# Remark on the corner exponent and the field at 1 nm

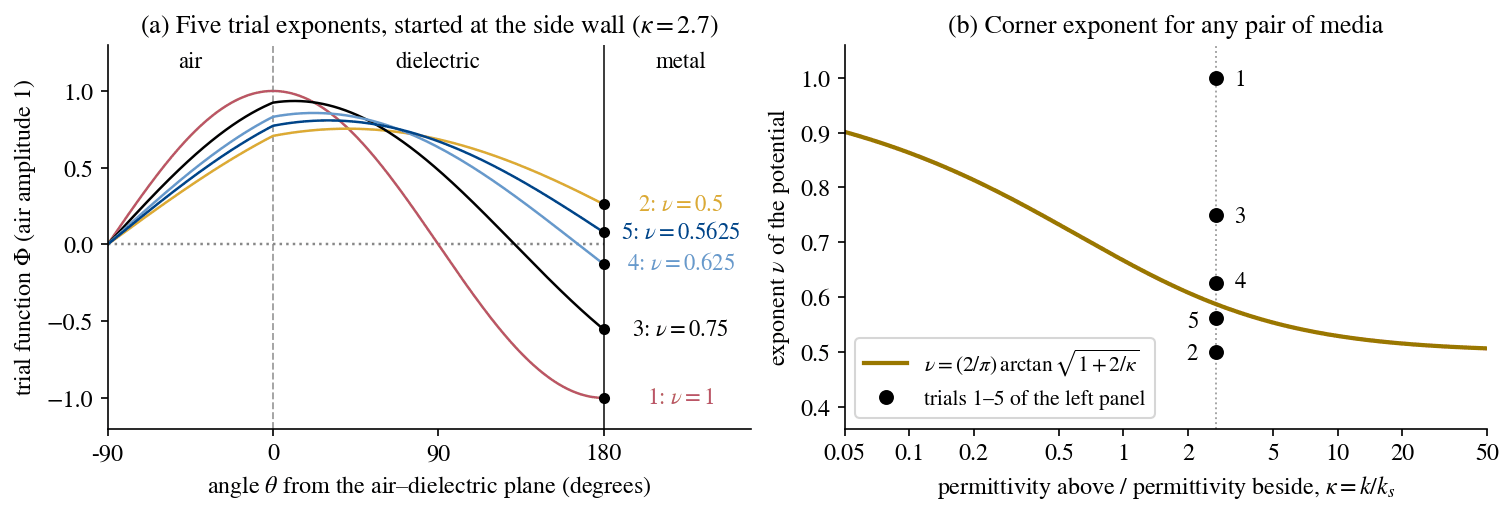

The authors consider a perfectly conducting metal line with a sharp upper corner, air at its side wall and a dielectric above. They conclude from panel (b) that, at 1 nm from the corner, the side-wall field is stronger than it would be with the same dielectric in both places. This doesn't follow from the figure.

What the figure does establish is the exponent $\nu$ in the potential $u\propto r^{\nu}$, where $r$ is the distance from the corner and $u$ is measured from the metal. In panel (a), an allowed angular function must return to zero at the metal top, at 180°. Trials 4 and 5 end on opposite sides of zero, so an allowed exponent lies between theirs. The curve in panel (b) passes between the same two points.

But every trial in panel (a) has its air amplitude set to 1. Doubling the height of a curve would leave its zeros where they are. The condition that selects $\nu$ therefore carries no information about the field strength, which also needs a prefactor in volts and nanometres.

The exponents do support a narrower statement. The field varies as $r^{\nu-1}$, so the ratio of the two side-wall fields is

$$\frac{E_{\rm air\ gap}}{E_{\rm filled}}=C\,r^{-\Delta\nu},\qquad \Delta\nu=\nu_{\rm filled}-\nu_{\rm air\ gap}.$$

Read the curve at $\kappa=1$ (filled) and at the dotted line (air gap). The drop is about 0.08, so each tenfold approach to the corner multiplies the ratio by $10^{0.08}\approx1.2$. A ratio of 0.9 at 1 nm would become 1.08 at 0.1 nm; a ratio of 1.1 would become 1.32. Both histories fit the figure, and they disagree about which structure has the stronger field at 1 nm.

To support the conclusion, the authors should solve Laplace's equation for both complete structures, with equal dimensions and bias, and compare the side-wall fields at 1 nm directly. They should also state the corner's radius of curvature. The power law can hold only well above that radius and well below the line dimensions, so 1 nm may lie outside its range.

The narrower statement is worth keeping, because it carries over to other materials. Suppose the side region is filled with a medium of twice the permittivity of the dielectric above. Then $\kappa=0.5$, and the curve there lies above its value at $\kappa=1$. The field relative to the uniformly filled structure must now *fall* on approach to the corner. Reading the two exponents should give a loss of somewhat more than a tenth for each factor of ten in distance.